# Non-adiabatic vibrational and rotational masses of a diatomic molecule

## 1. Premises and starting Hamiltonian

A molecule consists of two nuclei, with masses $M_1,M_2$ and charges $Z_1e,Z_2e$, and of electrons with mass $m_e$ and charge $-e$. The nuclei are a distance $R$ apart. Their total mass is $M=M_1+M_2$, and $\mu=M_1M_2/M$ is the **nuclear** reduced mass. We adopt three premises.

1. The particles are non-relativistic and interact through Coulomb forces, with no spin-dependent terms.
2. The electronic state of interest, $|0\rangle$, is a real, normalised $^1\Sigma^+$ ground state. Over the range of $R$ considered it varies smoothly, and a gap separates it from all other electronic states.
3. The parameter $\epsilon=\sqrt{m_e/\mu}$ is small, and the nuclear kinetic energy is at most of the order of an electronic energy. The Hamiltonian is expanded through order $\epsilon^2$.

Electron positions are measured from the nuclear centre of mass. The body-fixed $z$ axis points from nucleus 1 to nucleus 2, so nucleus $k$ lies at

$$z_k=f_kR,\qquad f_1=-\frac{M_2}{M},\qquad f_2=\frac{M_1}{M}.$$

Let $\mathbf P$ be the sum of the electron momenta. When the total momentum is zero, the nuclear centre of mass carries momentum $-\mathbf P$ and kinetic energy $\mathbf P^2/2M$. The relative motion of the nuclei adds a radial and an angular kinetic energy. After a factor $1/R$ is taken out of the wavefunction, so that the radial measure is $dR$,

$$H=H_{\rm el}+\frac{\mathbf P^2}{2M}-\frac{\hbar^2}{2\mu}\partial_R^2+B(R)(\mathbf J-\mathbf L)^2,\qquad B(R)=\frac{\hbar^2}{2\mu R^2}.\tag{1}$$

Here $H_{\rm el}$ contains the electron kinetic energy and all Coulomb terms. The total angular momentum $\mathbf J$ and the electronic orbital angular momentum $\mathbf L$ are in units of $\hbar$, and $B$ is an energy. The derivative $\partial_R$ is taken at fixed body-frame electron coordinates.

The electronic states obey $H_{\rm el}|n\rangle=E_n(R)|n\rangle$ and $L_z|n\rangle=\Lambda_n|n\rangle$, with gaps $\Delta_n=E_n-E_0>0$. A sum over $n$ omits $n=0$, includes the continuum and counts each member of a degenerate pair separately.

The nuclei have no angular momentum about their own axis, so $J_z=L_z$ and

$$(\mathbf J-\mathbf L)^2=\mathbf J^2-J_z^2+L_x^2+L_y^2-2(J_xL_x+J_yL_y).\tag{2}$$

## 2. Coupled channels

Expand the wavefunction in products $\chi_n(R)\,|n\rangle\,|J,M_J,\Lambda_n\rangle$, where the last factor is a symmetric-top rotational function. For given $J$, the Hamiltonian becomes a matrix of operators acting on the radial functions $\chi_n$.

> **Predict.** Apply $\partial_R^2$ to $\chi_0|0\rangle$. Which term contains the nuclear velocity to the first power, and does it survive projection onto $\langle0|$?

The product rule gives

$$\partial_R^2\big(\chi_0|0\rangle\big)=\chi_0''\,|0\rangle+2\chi_0'\,\partial_R|0\rangle+\chi_0\,\partial_R^2|0\rangle .$$

The middle term is linear in the velocity. Differentiating $\langle0|0\rangle=1$ for a real function gives $\langle0|\partial_R|0\rangle=0$, so this term drops out of the diagonal element. A second differentiation gives $\langle0|\partial_R^2|0\rangle=-\langle\partial_R0|\partial_R0\rangle$. The last term of (2) changes $\Lambda$ by one unit and has no diagonal element either. Hence $H_{00}=T+V_{\rm ad}$, with

$$T=-\frac{\hbar^2}{2\mu}\frac{d^2}{dR^2}+B\,J(J+1),$$

$$V_{\rm ad}=E_0+\frac{\hbar^2}{2\mu}\langle\partial_R0|\partial_R0\rangle+B\langle0|L_x^2+L_y^2|0\rangle+\frac{\langle0|\mathbf P^2|0\rangle}{2M}.\tag{3}$$

This defines the adiabatic potential.

The two terms that dropped out couple $|0\rangle$ to other states. Since $\partial_R$ preserves the electronic symmetry, the radial term reaches $\Sigma^+$ states:

$$W_n=-\frac{\hbar^2}{\mu}\langle n|\partial_R|0\rangle\frac{d}{dR}.\tag{4}$$

The rotational term reaches $\Pi$ states, for which $\Lambda_n=\pm1$. Write $L_\pm=L_x\pm iL_y$, and choose phases so that the symmetric-top ladder element between $\Lambda=0$ and $\Lambda=\pm1$ is $+\sqrt{J(J+1)}$. Then

$$W_n=-B\sqrt{J(J+1)}\,\langle n|L_\pm|0\rangle .\tag{5}$$

The remaining parts of $H_{n0}$ contain neither $d/dR$ nor $J$.

## 3. Counting orders

> **Predict.** Both $W_n$ and $V_{\rm ad}-E_0$ carry a factor $1/\mu$. Are they of the same order in $\epsilon$?

They are not. In atomic units $1/\mu=\epsilon^2$. By premise 3, $T$ counts as order one, and so do $\epsilon\,d/dR$ acting on a radial function and $\epsilon\sqrt{J(J+1)}$. The couplings (4) and (5) are therefore of order $\epsilon$. Differentiating an electronic function brings no large factor, so $V_{\rm ad}-E_0$ is of order $\epsilon^2$.

For a smooth coefficient $F(R)$ we have $[\epsilon\,d/dR,F]=\epsilon F'$. A commutator of two radial operators is thus one order smaller than their product.

Sort the Hamiltonian accordingly:

$$H=H^{(0)}+W+W'+H^{(2)}.$$

The part $H^{(0)}$ is diagonal, with elements $E_n+T$. The part $W$ has elements $W_{n0}=W_n$ and $W_{0n}=W_n^\dagger$. The part $W'$ holds the couplings of order $\epsilon$ among the excited states. The part $H^{(2)}$ holds the terms of order $\epsilon^2$, and its $00$ element is $V_{\rm ad}-E_0$.

## 4. The contact transformation

For an anti-Hermitian operator $S$, the transformed Hamiltonian

$$\tilde H=e^{S}He^{-S}=H+[S,H]+\tfrac12\big[S,[S,H]\big]+\dots$$

has the same eigenvalues as $H$.

> **Predict.** Which $S$ of order $\epsilon$ makes $[S,H^{(0)}]$ cancel $W$? Try the coupling divided by the gap.

Take

$$S_{n0}=\Delta_n^{-1}W_n,\qquad S_{0n}=-W_n^\dagger\Delta_n^{-1},$$

with all other elements zero. Then

$$[S,H^{(0)}]_{n0}=S_{n0}(E_0+T)-(E_n+T)S_{n0}=-W_n+[S_{n0},E_0+T].$$

The last commutator is of order $\epsilon^2$ by the rule of Section 3. We may therefore write $[S,H^{(0)}]=-W+C$, where $C$ is of order $\epsilon^2$ and has no $00$ element.

> **Predict.** The single commutator contains $[S,W]$. What fraction of it is left once the double commutator is included?

The double commutator contributes $\tfrac12[S,-W]$ at order $\epsilon^2$, so one half is left:

$$\tilde H=H^{(0)}+W'+H^{(2)}+C+[S,W']+\tfrac12[S,W]+O(\epsilon^3).$$

The operator $[S,W']$ has no $00$ element, because $W'$ does not connect to channel 0. The coupling that remains between channel 0 and the others is of order $\epsilon^2$. A second transformation, with a generator of order $\epsilon^2$, removes it without changing the $00$ element through that order.

The new diagonal term is

$$\tfrac12[S,W]_{00}=\tfrac12\sum_n\big(S_{0n}W_n-W_n^\dagger S_{n0}\big)=-\sum_nW_n^\dagger\Delta_n^{-1}W_n .$$

The ground-state channel is consequently governed by

$$H_{\rm eff}=T+V_{\rm ad}-\sum_nW_n^\dagger\,\Delta_n^{-1}\,W_n.\tag{6}$$

Each excited state is reached by at most one of (4) and (5). The sum therefore splits into a radial and a rotational part, with no cross term.

## 5. The two corrections

> **Predict.** Insert (4) into (6). Does the result have the form of a potential or of a kinetic energy? Where do the $R$-dependent factors stand?

For radial functions that vanish at the ends of the range, integration by parts shows that the adjoint of $d/dR$ is $-d/dR$. Taking the adjoint also reverses the order of the factors:

$$W_n^\dagger=+\frac{\hbar^2}{\mu}\frac{d}{dR}\langle n|\partial_R|0\rangle^* .$$

The radial part of the correction is then

$$+\frac{\hbar^4}{\mu^2}\frac{d}{dR}\left(\sum_n\frac{|\langle n|\partial_R|0\rangle|^2}{\Delta_n}\right)\frac{d}{dR}=-\frac{\hbar^2}{2\mu}\frac{d}{dR}\,\beta(R)\,\frac{d}{dR},$$

where

$$\beta(R)=-\frac{2\hbar^2}{\mu}\sum_n\frac{|\langle n|\partial_R|0\rangle|^2}{E_n-E_0}.\tag{7}$$

It has the form of a kinetic energy, with the coefficient standing between the two derivatives.

> **Predict.** Now insert (5). What numerical factor appears when $L_\pm$ is replaced by $L_x$?

The rotational part is $-B^2J(J+1)\sum_n|\langle n|L_\pm|0\rangle|^2/\Delta_n$, with the sign in $L_\pm$ matching $\Lambda_n$. Since $L_x=(L_++L_-)/2$, each $\Pi$ state has $\langle n|L_\pm|0\rangle=2\langle n|L_x|0\rangle$. Squaring gives a factor 4, and the rotational part becomes $\alpha BJ(J+1)$ with

$$\alpha(R)=-4B(R)\sum_n\frac{|\langle n|L_x|0\rangle|^2}{E_n-E_0}.\tag{8}$$

Adding both parts to $T+V_{\rm ad}$ gives the **Bunker–Moss Hamiltonian**, valid through order $\epsilon^2$ under premises 1 to 3:

$$\boxed{H_{\rm eff}=-\frac{\hbar^2}{2\mu}\frac{d}{dR}\big[1+\beta(R)\big]\frac{d}{dR}+B(R)\big[1+\alpha(R)\big]J(J+1)+V_{\rm ad}(R)}\tag{9}$$

In a real variational basis $\phi_i(R)$, one integration by parts turns the radial kinetic matrix into $(\hbar^2/2\mu)\int(1+\beta)\,\phi_i'\phi_j'\,dR$. This matrix is symmetric, and no derivative of $\beta$ is needed to build it.

## 6. Effective masses

Equation (9) defines a vibrational and a rotational mass,

$$\mu_v(R)=\frac{\mu}{1+\beta},\qquad \mu_r(R)=\frac{\mu}{1+\alpha}.$$

> **Predict.** Are these masses above or below $\mu$? Which way does the vibrational frequency move?

All gaps are positive for a ground state, so (7) and (8) give $\beta\le0$ and $\alpha\le0$. Any non-zero coupling raises the corresponding mass. To first order in $\beta$ and $\alpha$, the increments are

$$\delta\mu_v=-\mu\beta=2\hbar^2\sum_n\frac{|\langle n|\partial_R|0\rangle|^2}{\Delta_n},\qquad \delta\mu_r=-\mu\alpha=\frac{2\hbar^2}{R^2}\sum_n\frac{|\langle n|L_x|0\rangle|^2}{\Delta_n}.\tag{10}$$

For the frequency, take $J=0$, a harmonic potential $V_{\rm ad}=\tfrac12K(R-R_e)^2$, and $\beta$ constant at its value at $R_e$. Equation (9) is then an oscillator with $\omega=\sqrt{K(1+\beta)/\mu}$. For rotation, hold $R$ at $R_e$ and write $B_e=B(R_e)$. At fixed $V_{\rm ad}$ the first-order shifts are

$$\frac{\delta\omega}{\omega}=\frac{\beta}{2}=-\frac{\delta\mu_v}{2\mu},\qquad \frac{\delta B_e}{B_e}=\alpha=-\frac{\delta\mu_r}{\mu}.\tag{11}$$

The vibrational frequency and the rotational constant both fall.

## 7. The dissociation limit

This section needs a further premise. As $R\to\infty$, let the molecule separate into two non-overlapping, non-interacting atoms with $N_1$ and $N_2$ electrons. Each atom is in a non-degenerate $^1S$ ground state, and the gap of premise 2 stays open.

> **Predict.** The atoms no longer disturb each other. Does $\partial_R|0\rangle$ vanish?

It does not, because each electron cloud moves with its nucleus at $z_k=f_kR$. Let $\mathbf P_k$ be the total momentum of the electrons of atom $k$. This operator generates translations of the cloud, so

$$\partial_R|0\rangle=-\frac{i}{\hbar}\sum_kf_kP_{kz}|0\rangle .$$

For each electron, write $z=z_k+(z-z_k)$ in $yp_z-zp_y$. The operator $L_x$ splits into the angular momenta of the atoms about their own nuclei, which annihilate $S$ states, and a remainder:

$$L_x|0\rangle=-\frac{R}{\hbar}\sum_kf_kP_{ky}|0\rangle .$$

The operator $\mathbf P_k$ has zero mean in a bound state, and it excites atom $k$ while leaving the other atom unchanged. The two atoms therefore contribute to (10) without cross terms.

Let $\zeta_k$ be the sum of the $z$ coordinates of the electrons of atom $k$. From $P_{kz}=(im_e/\hbar)[H_{\rm el},\zeta_k]$ it follows that $\langle n|P_{kz}|0\rangle=(im_e/\hbar)\Delta_n\langle n|\zeta_k|0\rangle$. The Thomas–Reiche–Kuhn sum rule holds for the momentum-independent Coulomb potential and reads $\sum_n\Delta_n|\langle n|\zeta_k|0\rangle|^2=N_k\hbar^2/2m_e$. Therefore

$$\sum_n\frac{|\langle n|P_{kz}|0\rangle|^2}{\Delta_n}=\frac{m_e^2}{\hbar^2}\cdot\frac{N_k\hbar^2}{2m_e}=\frac{N_km_e}{2}.$$

The same holds for $P_{ky}$. In (10) the factors of $\hbar$ and $R$ cancel, leaving

$$\delta\mu_v(\infty)=\delta\mu_r(\infty)=m_e\big(N_1f_1^2+N_2f_2^2\big).\tag{12}$$

> **Predict.** How does the reduced mass change if $N_km_e$ is added to each nuclear mass?

Differentiating $\mu=M_1M_2/M$ gives $\partial\mu/\partial M_1=M_2^2/M^2=f_1^2$, and likewise $\partial\mu/\partial M_2=f_2^2$. The first-order change is the right side of (12). Both effective masses thus tend to the **atomic** reduced mass, to first order in $m_e/M_k$.

## 8. The rotational g factor

Apply a weak uniform magnetic field $\mathbf b$, and keep terms linear in it. We take the field to couple to the orbital moments about the nuclear centre of mass, which is treated as at rest. With $m_p$ the proton mass, the magnetons are $\mu_B=e\hbar/2m_e$ and $\mu_N=e\hbar/2m_p$. The rotational g factor at fixed $R$ is defined by the effective Zeeman energy $-g_J\mu_N\,\mathbf b\cdot\mathbf J$.

Nucleus $k$ carries the fraction $M_kz_k^2/\mu R^2=M_kf_k^2/\mu$ of the nuclear angular momentum $\hbar(\mathbf J-\mathbf L)$. Its ratio of magnetic moment to angular momentum is $Z_ke/2M_k$. Summing over the nuclei and adding the electrons gives

$$H_Z=\mu_B\,\mathbf b\cdot\mathbf L-g_{\rm nuc}\mu_N\,\mathbf b\cdot(\mathbf J-\mathbf L),\qquad g_{\rm nuc}=\frac{m_p}{\mu}\big(Z_1f_1^2+Z_2f_2^2\big).\tag{13}$$

The nuclear term changes the coefficient of $\mathbf b\cdot\mathbf L$ by the fraction $g_{\rm nuc}m_e/m_p$. This is of order $\epsilon^2$ and is dropped in the leading order of $g_J$.

> **Predict.** The mean of $\mathbf L$ in $|0\rangle$ is zero. How can the electrons still contribute a moment proportional to $\mathbf J$?

Rotation mixes $\Pi$ states into $|0\rangle$, and the field couples to the same states. Since $L_z|0\rangle=0$, the two couplings combine into

$$-2B(\mathcal J_xL_x+\mathcal J_yL_y),\qquad \mathcal J_j=J_j-\frac{\mu_Bb_j}{2B}.$$

In the second-order sum of (6), the mixed $xy$ terms cancel between the degenerate partners $\Lambda=\pm1$. The $xx$ and $yy$ sums are equal by axial symmetry. With (8), the second-order energy is $\alpha B(\mathcal J_x^2+\mathcal J_y^2)$.

Its part linear in the field is $-\alpha\mu_B(b_xJ_x+b_yJ_y)$, which equals $-\alpha\mu_B\,\mathbf b\cdot\mathbf J$ because $J_z=0$ in a $\Sigma$ state. Adding the nuclear term and using $\mu_B/\mu_N=m_p/m_e$ gives

$$\boxed{g_J=g_{\rm nuc}+\frac{m_p}{m_e}\,\alpha}\tag{14}$$

The g factor therefore determines $\alpha$ without a sum over states.

Let $\mu_{\rm at}$ be the reduced mass formed from the neutral-atom masses $M_k+Z_km_e$. The derivatives $\partial\mu/\partial M_k=f_k^2$ and (13) give $\mu_{\rm at}=\mu(1+g_{\rm nuc}m_e/m_p)$ to first order. Eliminating $\alpha$ from $\mu_r=\mu(1-\alpha)$ with (14) gives, to the same order,

$$\mu_r=\mu_{\rm at}\left(1-\frac{m_e}{m_p}\,g_J\right).\tag{15}$$

So $g_J$ measures the departure of the rotational mass from the atomic one. By (12), it vanishes for two separated neutral $^1S$ atoms.

## 9. Numerical illustration: a model of CO

Take the nuclei of $^{12}\mathrm C^{16}\mathrm O$, with $Z_1$ = 6 and $Z_2$ = 8. The atomic masses are given as 12 amu and 15.9949 amu, and we define the nuclear masses by subtracting $Z_km_e$. Then $\mu$ = 6.85433 amu and $\mu_{\rm at}$ = 6.85621 amu.

All other parameters are assumed, so the results belong to the model and not to the real molecule.

- The potential $V_{\rm ad}$ is harmonic, with an assumed $R_e$ = 1.1 Å and an assumed wavenumber $\tilde\nu_0$ = 2200 cm⁻¹ for the mass $\mu$.
- One effective $\Sigma^+$ state represents the sum (7). It has an assumed gap $\Delta_\Sigma$ = 25 eV and an assumed coupling $a=\langle\Sigma|\partial_R|0\rangle$ = 2.5 Å⁻¹.
- One effective $\Pi$ pair represents the sum (8). It has an assumed gap $\Delta_\Pi$ = 20 eV and an assumed strength $\ell$ = 3, where $\ell^2$ is $|\langle n|L_x|0\rangle|^2$ summed over the pair.

The gaps and the couplings $a$ and $\ell$ are independent of $R$, and the diagonal corrections of the excited states are included in the gaps.

These inputs give $B_e/hc$ = 2.0326 cm⁻¹. Equations (7) and (8) reduce to one term each:

- $\beta=-2\hbar^2a^2/(\mu\Delta_\Sigma)$ = −3.05 × 10⁻⁴
- $\alpha(R_e)=-4B_e\ell^2/\Delta_\Pi$ = −4.54 × 10⁻⁴

| Reduced mass | Excess over $\mu$, in units of $m_e$ |
|---|---|
| atomic, $\mu_{\rm at}$ | 3.43 |
| vibrational, $\mu_v$ | 3.81 |
| rotational, $\mu_r(R_e)$ | 5.67 |

> **Predict.** Use the table and (15) to decide the sign of $g_J$.

The rotational mass exceeds the atomic one, so $g_J$ is negative. In (14) the nuclei contribute 0.504 and the electrons -0.833, which gives $g_J$ = -0.329.

The shifts (11) can be checked by diagonalising the coupled channels without the contact transformation. For $J=0$, represent the two $\Sigma^+$ channels, coupled by (4), in 12 oscillator functions each. For $J=1$ at $R_e$, each $\Pi$ partner has $\langle n|L_\pm|0\rangle=\sqrt2\,\ell$, and (5) gives the matrix

$$\begin{pmatrix}2B_e&-2B_e\ell&-2B_e\ell\\-2B_e\ell&2B_e+\Delta_\Pi&0\\-2B_e\ell&0&2B_e+\Delta_\Pi\end{pmatrix}.$$

Its lowest eigenvalue is the energy of the $J=0\to1$ line, since the coupling (5) vanishes for $J=0$.

| Shift from the nuclear-mass value | From (11) | From diagonalisation |
|---|---|---|
| vibrational fundamental, cm⁻¹ | −0.3354 | −0.3355 |
| $J=0\to1$ line, MHz | −55.28 | −55.28 |

In both rows the two routes agree to better than one part in a thousand.

The shift (11) and the diagonalisation are compared for the lowering of the vibrational fundamental as the gap $\Delta_\Sigma$ is varied, with $a$ = 2.5 Å⁻¹ and $\tilde\nu_0$ = 2200 cm⁻¹ held fixed. For large gaps, including the model's 25 eV, the two curves coincide and fall as $1/\Delta_\Sigma$. They separate as the gap approaches the vibrational quantum $hc\tilde\nu_0$ = 0.27 eV, where the effective mass underestimates the lowering.

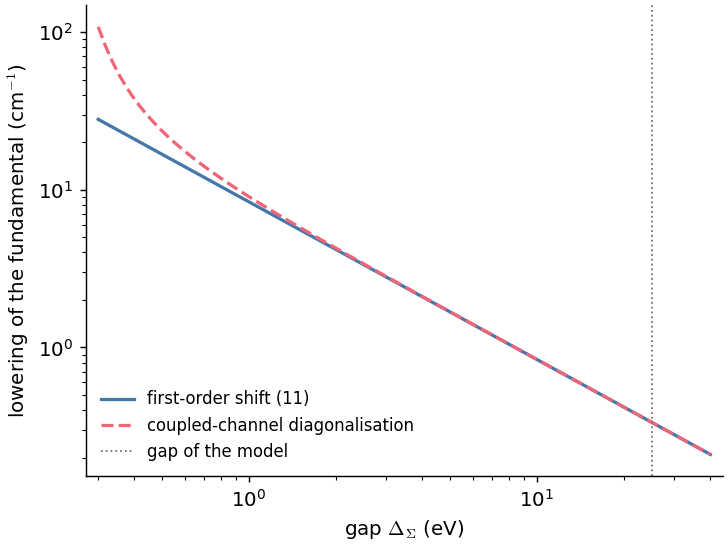

> **Predict.** If the rotational line is computed with $\mu_{\rm at}$ in place of $\mu$, what correction is still missing?

Write $B_{\rm at}=\hbar^2/(2\mu_{\rm at}R_e^2)$. By (15) the effective rotational constant is $B_{\rm at}(1+g_Jm_e/m_p)$. The missing correction to the line frequency is therefore $(2B_{\rm at}/h)(m_e/m_p)\,g_J$, which in this model is −21.8 MHz.